MARGIN COMMENTS ON THE SPECTRAL MOMENT SUM RULES FOR ONE CARRIER COUPLED TO PHONONS

[1] Beside "consider one carrier in an otherwise empty band"

Premises: ħ = 1, the lattice constant is 1, and the ring has L ≥ 3 sites. The Hamiltonian is H = h + H_p + V with

h = Σ_k ε_k c†_k c_k,  H_p = Σ_q w_q b†_q b_q,
V = Σ_k,q g_q c†_(k+q) c_k (b_q + b†_(−q)).

Here w_q = w_(−q) > 0, and g_(−q) = g_q* makes V Hermitian. Before the carrier is added, the band is empty and the phonons are in thermal equilibrium with mean occupations N_q. The letter t denotes the hopping energy and τ denotes time.

Let |m⟩ be a phonon number state with energy E_m and thermal probability p_m. Since H conserves the carrier number, c_k(τ) annihilates the empty band. The retarded function is therefore −iθ(τ)C(τ), with

C(τ) = ⟨c_k(τ) c†_k⟩ = Σ_m p_m ⟨k,m| exp[−i(H − E_m)τ] |k,m⟩.

The spectral function A(k,ω) is defined by C(τ) = ∫ A(k,ω) exp(−iωτ) dω.

[2] Beside "the moments follow at once"

Differentiating n times at τ = 0 gives

M_n = ∫ ωⁿ A dω = iⁿ C⁽ⁿ⁾(0) = Σ_m p_m ⟨k,m| (H − E_m)ⁿ |k,m⟩.

The moments are finite: n applications of H to |k,m⟩ produce finitely many phonon number states, with matrix elements that grow as powers of the occupations, and the thermal sums of such powers converge.

Now expand (H − E_m)ⁿ into products of V and h + H_p − E_m. Each V changes the phonon number by one, so a product with an odd number of V's has no diagonal element. Hence M_0 = 1 and M_1 = ε_k.

[3] Beside "the variance does not depend on the band"

With two factors V, the first takes the carrier from k to k+q and emits (σ = +1) or absorbs (σ = −1) a phonon. The second must undo this. Write λ = (q,σ). The thermally averaged weight and the intermediate energy, measured from E_m, are

W_λ = |g_q|²(N_q + 1) for σ = +1,  W_λ = |g_q|² N_q for σ = −1,
E_λ = ε_(k+q) + σw_q.

The sum of the weights is

B = Σ_λ W_λ = Σ_q |g_q|²(2N_q + 1).

For n = 2 no other factor is present, so M_2 = ε_k² + B and the variance M_2 − M_1² equals B.

For n > 2 the remaining n − 2 factors are distributed over three places: before, between and after the two V's. There they contribute ε_k, E_λ and ε_k. Summing over all distributions gives the order-g² parts:

M_3: Σ_λ W_λ (2ε_k + E_λ)
M_4: Σ_λ W_λ (3ε_k² + 2ε_k E_λ + E_λ²)

A product with four V's needs n ≥ 4. The third moment is therefore M_3 = ε_k³ + Σ_λ W_λ (2ε_k + E_λ).

[4] Beside "the fourth moment contains 3g⁴"

At order g⁴ the fourth moment is the average of V⁴, in which no energy ε_k or w_q appears. For one carrier, the operator Σ_k c†_(k+q) c_k multiplies the amplitude at site j by exp(iqj). Thus V is diagonal in the site index:

V|j⟩ = |j⟩Φ_j,  Φ_j = Σ_q g_q exp(iqj)(b_q + b†_(−q)).

Φ_j is linear in the oscillator operators and has variance ⟨Φ_j²⟩ = B. Wick's theorem for thermal harmonic oscillators gives ⟨Φ_j⁴⟩ = 3B², one B² from each of the three pairings of four factors. Hence

M_4 = ε_k⁴ + Σ_λ W_λ (3ε_k² + 2ε_k E_λ + E_λ²) + 3B².

The coefficient 3 thus holds for every band ε_k and every temperature under the premises of comment 1. The atomic limit at zero temperature, where B² = g⁴ for Holstein coupling, is a special case.

[5] Beside "Dyson-Migdal violates the fourth sum rule"

Dyson-Migdal here means the self-energy of order g² with the bare carrier propagator, inserted into Dyson's equation:

Π_M(k,ω) = Σ_λ W_λ/(ω − E_λ),  G_M = 1/(ω − ε_k − Π_M).

On a finite ring G_M is a diagonal resolvent element of a finite Hermitian matrix: ε_k on the diagonal, coupled by √W_λ to the levels E_λ. Its moments are therefore the coefficients in G_M = Σ_n M_n/ωⁿ⁺¹. Expand in Π_M:

G_M = 1/(ω − ε_k) + Π_M/(ω − ε_k)² + Π_M²/(ω − ε_k)³ + …

The second term is Σ_λ W_λ/[(ω − ε_k)²(ω − E_λ)]. Its three geometric series distribute powers of ε_k, ε_k and E_λ just as in comment 3, so the order-g² parts of all moments are correct. The third term begins with B²/ω⁵, and the next with B³/ω⁷. Moments 0 to 3 are correct, while the fourth contains B² in place of 3B².

[6] Beside "self-consistency repairs part of the error"

The self-consistent Born approximation replaces the bare propagator inside the self-energy by the full one:

Π_S(k,ω) = Σ_λ W_λ G_S(k+q, ω − σw_q).

Its moments are read from the expansion in 1/ω generated by iteration. The first iteration adds to Π_M

Σ_λ W_λ Π_M(k+q, ω − σw_q)/(ω − E_λ)².

Since B does not depend on k, this begins with B²/ω³. In G_S it is multiplied by 1/(ω − ε_k)² and adds B²/ω⁵. Together with the B² of comment 5, the fourth moment contains 2B². Further iterations are of order g⁶ and begin at 1/ω⁷. The missing B² belongs to the pairing with crossed phonon lines, since repeated and nested lines supply the other two.

[7] Beside "the cumulant has the correct fourth moment"

The second-order cumulant approximation is C_c(τ) = exp[−iε_kτ + F(τ)], with F chosen so that the term of order g² in C(τ) is reproduced. If the two V's are separated by a time u, the intermediate phase relative to the free carrier is exp[−i(E_λ − ε_k)u], and the pair can be placed within τ over a range τ − u. With the factor (−i)² this gives

F(τ) = −Σ_λ W_λ ∫₀^τ (τ − u) exp[−i(E_λ − ε_k)u] du.

Expanding the exponential and integrating term by term,

F(τ) = Σ_(n≥2) K_n (−iτ)ⁿ/n!,  K_n = Σ_λ W_λ (E_λ − ε_k)ⁿ⁻².

The K_n are the cumulants of the approximate spectrum for n ≥ 2, and its mean is ε_k. The standard relations between cumulants and central moments μ_n give

μ_2 = K_2,  μ_3 = K_3,  μ_4 = K_4 + 3K_2²,  μ_5 = K_5 + 10K_2K_3.

Every K_n is of order g², and K_2 = B. The order-g² parts of the moments are correct by the choice of F, and the order-g⁴ part of M_4 is 3B². Moments 0 to 4 are all correct, for any band.

[8] Beside "the cumulant is exact": where the band enters

Now take the Holstein chain: ε_k = −2t cos k, g_q = g/√L with g real, w_q = w0 and N_q = N. Then B = g²(2N + 1). The average of ε_(k+q) over q is zero, so Σ_λ W_λ E_λ = g²w0 and K_3 = g²w0 − ε_kB. From M_5 = μ_5 + 5ε_kμ_4 + 10ε_k²μ_3 + 10ε_k³μ_2 + ε_k⁵, the order-g⁴ part in the cumulant approximation is

10K_2K_3 + 15ε_kK_2² = 10g²w0B + 5ε_kB².

For the full Hamiltonian, one factor h or H_p − E_m is inserted in V⁴ at one of five places.

• h at either end gives ε_k·3B², together 6ε_kB².
• h after one or three V's gives zero. It moves the carrier to a neighbouring site, the oscillators of different sites are independent, and odd powers of Φ_j average to zero.
• h in the middle gives ε_kB², because ⟨Φ_j²Φ_j'²⟩ = B² for j ≠ j'.
• H_p − E_m does not involve the hopping, so its contribution is that of t = 0.

At t = 0 the carrier stays on its site, and C(τ) is the average of a time-ordered exponential of −i∫Φ_j(u)du. Commutators of Φ_j at different times are numbers, so the ordering yields a phase with exponent of order g². The Gaussian average adds another exponent of order g². The sum must equal F, and the cumulant form is exact at t = 0. The last contribution is therefore 10g²w0B, and the complete order-g⁴ part of M_5 is

10g²w0B + 7ε_kB².

The cumulant approximation misses 2ε_kB². Its first wrong moment is the fifth whenever g ≠ 0 and ε_k ≠ 0.

[9] Beside "compare the moments in order"

In Dyson-Migdal the order-g⁴ part of M_5 is the 1/ω⁶ coefficient of Π_M²/(ω − ε_k)³, namely 3ε_kB² + 2g²w0B. It falls short of the complete value by 4B(ε_kB + 2g²w0). This vanishes when ε_k(2N + 1) = −2w0, although M_4 is still wrong there. Agreement of one higher moment does not certify an approximation.

[10] Numerical illustration: w0 = t, g = t, k = 0, zero temperature

Here N = 0, and ε_0 = −2 t. For L ≥ 3 the average of ε_(k+q)² over q is 2t², so comment 4 becomes

M_4 = ε_k⁴ + B(3ε_k² + 2t² + w0²) + 2ε_kg²w0 + aB²,

with a = 1 for Dyson-Migdal, 2 for self-consistent Born, and 3 for the cumulant and for the full Hamiltonian. The lower moments are common to all four:

M_0 = 1
M_1 = −2 t
M_2 = 5 t², variance 1 t²
M_3 = −11 t³

The fourth moments separate them:

Dyson-Migdal: 28 t⁴
Self-consistent Born: 29 t⁴
Cumulant: 30 t⁴
Full Hamiltonian: 30 t⁴

Dyson-Migdal lacks 6.7 % of the fourth moment, and self-consistent Born lacks 3.3 %.

The order-g⁴ part of M_5 is −4 t⁵ for the full Hamiltonian and 0 t⁵ for the cumulant. Dyson-Migdal gives −4 t⁵, because this setting satisfies the coincidence condition of comment 9. The fourth moment exposes Dyson-Migdal, and the fifth exposes the cumulant.

The order-g⁴ part of M_5 is plotted against the band energy ε_k, with w0 = t, g = t and zero temperature held fixed. Dyson-Migdal meets the full Hamiltonian only at the bottom of the band, and the cumulant meets it only at the band centre.

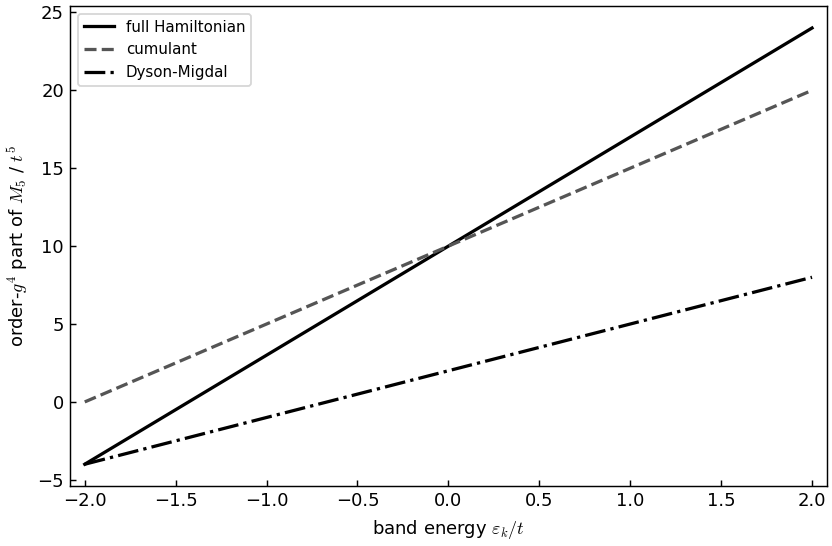

